\section*{Question: Where does the Lee--Wen law for the superfluid stiffness come from?}

For one layer of an underdoped $d$-wave superconductor the Lee--Wen law reads
\begin{equation}\label{eq:LW}
\frac{n_s(T)}{m}=\frac{n_s(0)}{m}-\frac{2\ln 2}{\pi}\,\alpha^2\,\frac{v_F}{v_2}\,\frac{k_BT}{\hbar^2}.
\end{equation}
Here $n_s$ is the superfluid density per area, $v_F$ and $v_2$ are the velocities across and along the Fermi surface at a gap node, and $\alpha$ renormalises the quasiparticle current. How does the factor $2\ln 2/\pi$ arise, and why is $\alpha$ squared? Does a Green-function calculation agree with the Doppler-shift argument, and what goes into each? And how does one get from here to $T_c\propto x$ at hole doping $x$, say for a simple model of a layer of La$_{2-x}$Sr$_x$CuO$_4$ at $x=0.08$?

\section*{Answer}

Equation~\eqref{eq:LW} follows from the free energy of Doppler-shifted quasiparticles, and independently from the static current response in imaginary frequency. The step to $T_c\propto x$ needs further premises, which I state after the two derivations.

\subsection*{Conventions and model}

I use SI units and write $q=-e$ for the electron charge. The order parameter has charge $2q$ and phase $\theta$, so in a vector potential $\mathbf A$ the gauge-invariant flow momentum per electron is
\begin{equation}\label{eq:p}
\mathbf p=\frac{\hbar}{2}\nabla\theta-q\mathbf A .
\end{equation}
Take $\mathbf p$ uniform and static. With $F$ the free energy per area, the sheet current is $\mathbf j=-\partial F/\partial\mathbf A=q\,\partial F/\partial\mathbf p$. The stiffness $D\equiv n_s/m$ is defined by either of the equivalent small-$p$ forms
\begin{equation}\label{eq:def}
F(\mathbf p)=F(0)+\tfrac12 Dp^2,\qquad \mathbf j=qD\,\mathbf p .
\end{equation}

The model is a clean spin-singlet layer on a square lattice, with three premises.

First, the gap has four nodes $r=1,\dots,4$ on the zone diagonals, with Fermi-surface normals $\hat{\mathbf n}_r=(\pm1,\pm1)/\sqrt2$. Number them so that $\hat{\mathbf n}_1\perp\hat{\mathbf n}_2$, $\hat{\mathbf n}_3=-\hat{\mathbf n}_1$ and $\hat{\mathbf n}_4=-\hat{\mathbf n}_2$. For Cartesian components $\mu,\nu$,
\begin{equation}\label{eq:nodes}
\sum_r\hat{\mathbf n}_r=0,\qquad \sum_r\hat n_{r\mu}\hat n_{r\nu}=2\delta_{\mu\nu}.
\end{equation}
Measure the wave vector from a node, with $k_1$ along $\hat{\mathbf n}_r$ and $k_2$ along the Fermi surface in the direction of increasing gap. The band energy, the gap and the excitation energy are
\begin{equation}\label{eq:cone}
\xi=\hbar v_Fk_1,\qquad \Delta=\hbar v_2k_2,\qquad E=\sqrt{\xi^2+\Delta^2}.
\end{equation}

Second, a quasiparticle near node $r$ carries the current $\alpha qv_F\hat{\mathbf n}_r$, wherever it sits on the cone.

Third, the state without quasiparticles has the energy $U_0+\tfrac12D_0p^2$ per area. The parameters $D_0$, $\alpha$, $v_F$ and $v_2$ are independent of $T$ and $\mathbf p$.

Polar coordinates in the $(\xi,\Delta)$ plane give, for any function $\phi(E)$ at one node,
\begin{equation}\label{eq:dos}
\int\frac{d^2k}{(2\pi)^2}\,\phi(E)=\int dE\,g(E)\,\phi(E),\qquad
g(E)=\frac{E}{2\pi\hbar^2v_Fv_2}.
\end{equation}
Thus $g$ is the density of states per area, per node and per spin.

\subsection*{Route 1: free energy of the Doppler-shifted gas}

The current of an excitation is $q$ times the derivative of its energy with respect to $\mathbf p$. Integrating the second premise therefore gives the Doppler-shifted energy
\begin{equation}\label{eq:doppler}
E+w_r,\qquad w_r=\alpha v_F\,\hat{\mathbf n}_r\cdot\mathbf p .
\end{equation}
Treat the quasiparticles as an ideal Fermi gas with two spin states. Their number is not conserved, so their chemical potential is zero. With the cones extended to infinite energy, $F=U_0+\tfrac12D_0p^2+F_{\rm qp}$, where
\begin{equation}\label{eq:Fqp}
F_{\rm qp}=-2k_BT\sum_r\int_0^\infty dE\,g(E)\,\ln\!\left[1+e^{-(E+w_r)/k_BT}\right].
\end{equation}

Put $s=E/k_BT$ and $u_r=w_r/k_BT$. For $u\ge0$, expand the logarithm and use $\int_0^\infty s\,e^{-ls}ds=1/l^2$:
\begin{equation}\label{eq:Li}
\int_0^\infty ds\,s\,\ln\!\left(1+e^{-s-u}\right)
=\sum_{l=1}^\infty\frac{(-1)^{l+1}e^{-lu}}{l^3}
=-\mathrm{Li}_3(-e^{-u}).
\end{equation}
The integral and the polylogarithm $\mathrm{Li}_3$ are both analytic along the real $u$ axis, so their equality extends to $u<0$. Opposite nodes have opposite shifts, and collecting them in pairs gives
\begin{equation}\label{eq:FL}
F_{\rm qp}=\frac{(k_BT)^3}{\pi\hbar^2v_Fv_2}\,\bigl[L(u_1)+L(u_2)\bigr],\qquad
L(u)=\mathrm{Li}_3(-e^{-u})+\mathrm{Li}_3(-e^{u}).
\end{equation}

Each derivative with respect to $u$ lowers the order of a polylogarithm by one, and $\mathrm{Li}_1(z)=-\ln(1-z)$. Hence
\begin{equation}\label{eq:L2}
L''(u)=-\ln(1+e^{-u})-\ln(1+e^{u})=-2\ln\!\left(2\cosh\frac u2\right).
\end{equation}
For small $u$ this is $-2\ln2-u^2/4+O(u^4)$. The function $L$ is even and $L(0)=2\,\mathrm{Li}_3(-1)=-\tfrac32\zeta(3)$, so two integrations give
\begin{equation}\label{eq:Lser}
L(u)=-\tfrac32\zeta(3)-u^2\ln2-\frac{u^4}{48}+O(u^6).
\end{equation}

Because $\hat{\mathbf n}_1$ and $\hat{\mathbf n}_2$ are orthonormal, $u_1^2+u_2^2=(\alpha v_Fp/k_BT)^2$ for any direction of the flow. The part of the free energy quadratic in $p$ is then
\begin{equation}\label{eq:F2}
\tfrac12D_0p^2-\frac{\ln2}{\pi}\,\alpha^2\,\frac{v_F}{v_2}\,\frac{k_BT}{\hbar^2}\,p^2 ,
\end{equation}
and comparison with \eqref{eq:def} yields
\begin{equation}\label{eq:res1}
D(T)=D_0-\frac{2\ln2}{\pi}\,\alpha^2\,\frac{v_F}{v_2}\,\frac{k_BT}{\hbar^2}.
\end{equation}
The quartic term in \eqref{eq:Lser} is $u^2/(48\ln2)$ times the quadratic one, so this expansion applies for $|\alpha|v_Fp\ll k_BT$.

In the opposite limit, $|u|\to\infty$, equation \eqref{eq:L2} gives $L''\simeq-|u|$ and $L\simeq-|u|^3/6$. At $T=0$, therefore,
\begin{equation}\label{eq:cubic}
F_{\rm qp}=-\frac{|w_1|^3+|w_2|^3}{6\pi\hbar^2v_Fv_2}.
\end{equation}
This is cubic in $p$ and adds nothing to the stiffness. So $D_0=n_s(0)/m$, and \eqref{eq:res1} is the law \eqref{eq:LW}.

The two factors of $\alpha$ can be read off the current that follows from \eqref{eq:Fqp},
\begin{equation}\label{eq:back}
\mathbf j_{\rm qp}=2\alpha qv_F\sum_r\hat{\mathbf n}_r\int_0^\infty dE\,g(E)\,f(E+w_r),
\end{equation}
with $f(E)=1/(e^{E/k_BT}+1)$. One factor is the current carried by each quasiparticle. The other sits in $w_r$, which sets the imbalance between the populations of opposite nodes. The node with the lowered energy is the more populated one, so $\mathbf j_{\rm qp}$ opposes the condensate current $qD_0\mathbf p$.

\subsection*{Route 2: current response in imaginary frequency}

This route starts from a Hamiltonian and computes the current to first order in $\mathbf p$, without the free energy or the Fermi function. Introduce the Nambu spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},\,c^\dagger_{-\mathbf k\downarrow})^{T}$, the Pauli matrices $\tau_1,\tau_3$ and the unit matrix $\tau_0$. The momentum $\mathbf k$ runs over four non-overlapping patches $E<\Lambda$, one around each node. The two components of $\Psi$ account for spin, so no further factor of 2 is needed. In patch $r$ the Hamiltonian matrix is
\begin{equation}\label{eq:H}
H_r=\xi\tau_3+\Delta\tau_1+\alpha v_F(\hat{\mathbf n}_r\cdot\mathbf p)\,\tau_0 .
\end{equation}
The coupling is proportional to $\tau_0$ because the lower component of $\Psi$ describes a missing electron of opposite velocity, and the two sign changes compensate. The constant produced by reordering its operators is proportional to $\sum_r\hat{\mathbf n}_r$ and vanishes. The term $\tfrac12D_0p^2$ per area is added to the Hamiltonian as a number.

Differentiating with respect to $\mathbf p$ gives the current
\begin{equation}\label{eq:j}
\mathbf j=qD_0\mathbf p+\alpha qv_F\sum_r\hat{\mathbf n}_r\int\frac{d^2k}{(2\pi)^2}\,
\langle\Psi^\dagger_{\mathbf k}\Psi_{\mathbf k}\rangle_r .
\end{equation}
In thermal equilibrium the average is a sum over the Matsubara energies $\epsilon_n=(2n+1)\pi k_BT$, with $n$ running over all integers:
\begin{equation}\label{eq:avg}
\langle\Psi^\dagger_{\mathbf k}\Psi_{\mathbf k}\rangle_r
=k_BT\sum_n e^{i\epsilon_n0^+}\,\mathrm{tr}\,(i\epsilon_n-H_r)^{-1}.
\end{equation}

To first order in $\mathbf p$, Dyson's equation gives
\begin{equation}\label{eq:dyson}
(i\epsilon_n-H_r)^{-1}=G+\alpha v_F(\hat{\mathbf n}_r\cdot\mathbf p)\,G^2,\qquad
G=-\frac{i\epsilon_n\tau_0+\xi\tau_3+\Delta\tau_1}{\epsilon_n^2+E^2}.
\end{equation}
The zeroth-order term is the same at all four nodes and drops out of \eqref{eq:j} by the first identity in \eqref{eq:nodes}. The second identity makes the first-order current parallel to $\mathbf p$, with
\begin{equation}\label{eq:kubo}
D=D_0+2\alpha^2v_F^2\,\Pi,\qquad
\Pi=k_BT\sum_n\int_0^\Lambda dE\,g(E)\,\mathrm{tr}\,G^2 .
\end{equation}
Here $\alpha^2$ comes from the two current vertices of the bubble $\Pi$. The Pauli matrices are traceless and anticommute, so
\begin{equation}\label{eq:trace}
\mathrm{tr}\,G^2=\frac{2\,(E^2-\epsilon_n^2)}{(E^2+\epsilon_n^2)^2}.
\end{equation}
Its modulus is at most $2/\epsilon_n^2$. At finite $\Lambda$ and $T>0$ the sum and the integral therefore converge absolutely, the factor $e^{i\epsilon_n0^+}$ can be dropped, and the order of the two operations is free.

Do the energy integral first, with $E^2$ as the variable:
\begin{equation}\label{eq:Eint}
\int_0^\Lambda dE\,\frac{2E\,(E^2-\epsilon_n^2)}{(E^2+\epsilon_n^2)^2}
=\ln\!\left(1+\frac{\Lambda^2}{\epsilon_n^2}\right)-\frac{2\Lambda^2}{\Lambda^2+\epsilon_n^2}.
\end{equation}
Set $y=\Lambda/2k_BT$, so that $\Lambda^2/\epsilon_n^2=4y^2/[(2n+1)^2\pi^2]$. The product formula
\begin{equation}\label{eq:prod}
\cosh y=\prod_{n=0}^\infty\left[1+\frac{4y^2}{(2n+1)^2\pi^2}\right]
\end{equation}
shows that the logarithms in \eqref{eq:Eint}, summed over positive and negative $\epsilon_n$, give $2\ln\cosh y$. The fraction in \eqref{eq:Eint} is $\Lambda\,\partial/\partial\Lambda$ of the logarithm, so its sum is $2y\tanh y$. Therefore
\begin{equation}\label{eq:Pi}
\Pi=-\frac{k_BT}{\pi\hbar^2v_Fv_2}\,S(y),\qquad S(y)=y\tanh y-\ln\cosh y ,
\end{equation}
and \eqref{eq:kubo} becomes
\begin{equation}\label{eq:res2}
D(T)=D_0-\frac{2}{\pi}\,S\!\left(\frac{\Lambda}{2k_BT}\right)\alpha^2\,\frac{v_F}{v_2}\,\frac{k_BT}{\hbar^2}.
\end{equation}

Writing the hyperbolic functions as exponentials cancels the terms of $S$ that grow linearly with $y$:
\begin{equation}\label{eq:S}
S(y)=\ln2-\ln\!\left(1+e^{-2y}\right)-\frac{2y}{e^{2y}+1}.
\end{equation}
Since $S'(y)=y/\cosh^2y>0$, the function rises monotonically from $S(0)=0$ to $\ln2$, and \eqref{eq:S} gives the bound
\begin{equation}\label{eq:bound}
0<\ln2-S<\left(1+\frac{\Lambda}{k_BT}\right)e^{-\Lambda/k_BT}.
\end{equation}
The thermal term in \eqref{eq:res2} vanishes as $T\to0$, which again identifies $D_0$ with $n_s(0)/m$. For $k_BT\ll\Lambda$, replacing $S$ by $\ln2$ gives \eqref{eq:LW}, with the exponentially small remainder bounded by \eqref{eq:bound}.

\subsection*{From the slope to $T_c\propto x$}

Add two premises about doping. The zero-temperature stiffness is that of the $x$ holes per site added to the Mott insulator,
\begin{equation}\label{eq:D0}
D_0=\frac{x}{m^*a^2},
\end{equation}
with a lattice constant $a$ and a mass $m^*$ that do not depend on $x$. The combination $\alpha^2v_F/v_2$ is also independent of $x$. The lines $D(T)$ for different dopings are then parallel:
\begin{equation}\label{eq:T0}
D(T)=D_0\left(1-\frac{T}{T_0}\right),\qquad
k_BT_0=\frac{\pi}{2\ln2}\,\frac{v_2}{\alpha^2v_F}\,\frac{\hbar^2x}{m^*a^2}.
\end{equation}
The extrapolated stiffness vanishes at $T_0\propto x$.

To locate the transition, take an isolated layer whose vortices interact logarithmically. By \eqref{eq:p} and \eqref{eq:def}, a phase gradient at $\mathbf A=0$ costs $\tfrac12J(\nabla\theta)^2$ per area, with $J=\hbar^2D/4$. The Nelson--Kosterlitz criterion puts vortex unbinding at $k_BT_c=(\pi/2)J(T_c^-)$, where $J$ is the long-wavelength stiffness. Assume that \eqref{eq:LW} gives this stiffness up to $T_c$, which leaves out its reduction by phase fluctuations and bound vortex pairs. Then
\begin{equation}\label{eq:NK}
k_BT_c=\frac{\pi\hbar^2D_0}{8}-b\,k_BT_c,\qquad b=\frac{\ln2}{4}\,\alpha^2\,\frac{v_F}{v_2},
\end{equation}
with the solution
\begin{equation}\label{eq:Tc}
k_BT_c=\frac{\pi}{8(1+b)}\,\frac{\hbar^2x}{m^*a^2},\qquad T_c=\frac{b}{1+b}\,T_0 .
\end{equation}
As $b$ is independent of doping, $T_c$ is a fixed fraction of $T_0$ and is proportional to $x$. The premise on the slope matters here: with $\alpha\propto x$ at fixed $v_F/v_2$, equation \eqref{eq:T0} would give $T_0\propto1/x$.

\subsection*{Numbers for a model layer}

Take $x=0.08$ and the assumed parameters $a=0.4$~nm, $m^*=4\,m_e$, $\alpha=0.7$, $v_F/v_2=20$ and $\Lambda=20$~meV, where $m_e$ is the electron mass. The results belong to this model layer and are not data on La$_{2-x}$Sr$_x$CuO$_4$.

Equation~\eqref{eq:D0} gives $\hbar^2D_0=9.52$~meV, or $J(0)=2.38$~meV. The thermal term lowers $\hbar^2D$ by $4.32\,k_BT$, so the line extrapolates to zero at $T_0=25.6$~K. With $b=1.70$, equation \eqref{eq:Tc} gives $T_c=16.1$~K, and the doping law is $T_c/x=201$~K.

At $T_0$ the cutoff factor $S$ falls short of $\ln2$ by 0.17 percent. Because $S$ is monotonic, the shortfall is smaller at every lower temperature, including $T_c$.

The stiffness falls along parallel lines when $J=\hbar^2D/4$ from \eqref{eq:T0} is plotted against $T$ for $x=0.04$, $0.08$ and $0.12$, with $a$, $m^*$, $\alpha$ and $v_F/v_2$ held at the values above. Each line meets the Nelson--Kosterlitz line $2k_BT/\pi$ at its $T_c$, and beyond that point it is only an extrapolation, which reaches zero at $T_0$. Since doping changes only the intercept $J(0)\propto x$, both temperatures grow in proportion to $x$, with the fixed ratio $T_c/T_0=0.63$.

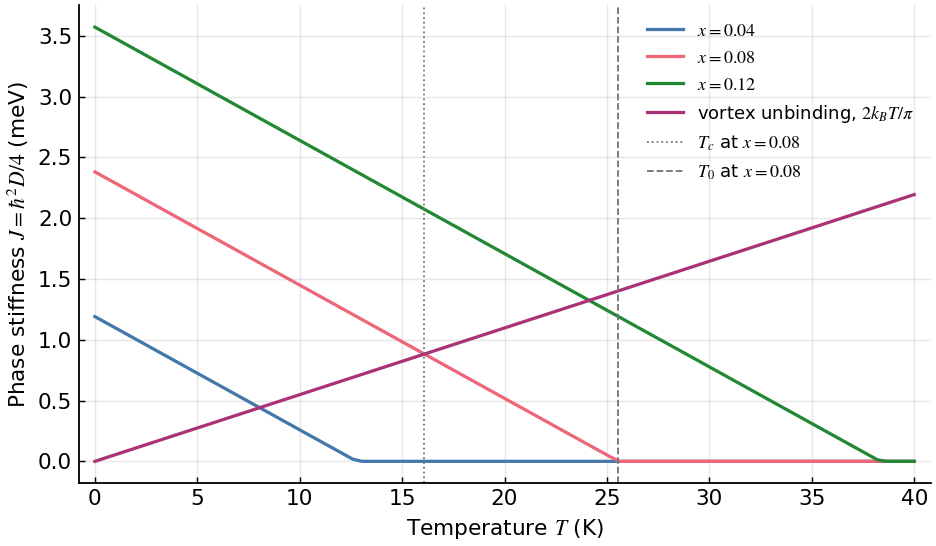

\subsection*{What each route assumes}

\textbf{Both routes} use a clean two-dimensional layer with four linear nodes, a uniform static flow, and parameters $D_0$, $\alpha$, $v_F$, $v_2$ that are independent of temperature and flow. The gap is thus an input and is not determined self-consistently. Both take the quasiparticles to be in equilibrium with the lattice at the given $\mathbf p$. If the occupations were frozen at their $\mathbf p=0$ values, the four terms of \eqref{eq:back} would cancel and the response would be $D_0$ at any temperature.

\textbf{Route 1} assumes a spectrum and its statistics. The excitations are independent fermions with the sharp energies \eqref{eq:doppler}, and the energy contains no term quadratic in their occupation numbers. The cones extend to infinite energy. No wave functions enter, and \eqref{eq:FL} holds for any ratio of Doppler shift to temperature within these premises. The condition $|\alpha|v_Fp\ll k_BT$ enters at the last step, where the quadratic term is extracted.

\textbf{Route 2} assumes a propagator and a vertex. The propagator is that of the quadratic Hamiltonian \eqref{eq:H}, with no damping or other self-energy beyond what is contained in $v_F$ and $v_2$. The vertex is the constant $\alpha qv_F\hat{\mathbf n}_r\tau_0$, with no further vertex corrections. Linear response at zero external frequency is taken from the start. The cones end at a finite $\Lambda$, the states beyond it contribute through the constant $D_0$, and \eqref{eq:LW} follows for $k_BT\ll\Lambda$.

The two sets of premises are compatible because $\tau_0$ commutes with $\xi\tau_3+\Delta\tau_1$. The eigenvalues of \eqref{eq:H} are $\pm E+w_r$, so filling the upper level costs $E+w_r$ and emptying the lower one costs $E-w_r$. Summed over opposite nodes, these are the two spin states per node of Route 1.

\textbf{The doping law} rests on premises that neither route derives: $D_0\propto x$, a doping-independent $\alpha^2v_F/v_2$, and the use of the linear law up to the transition. Under these premises both $T_0$ and $T_c$ are proportional to $x$.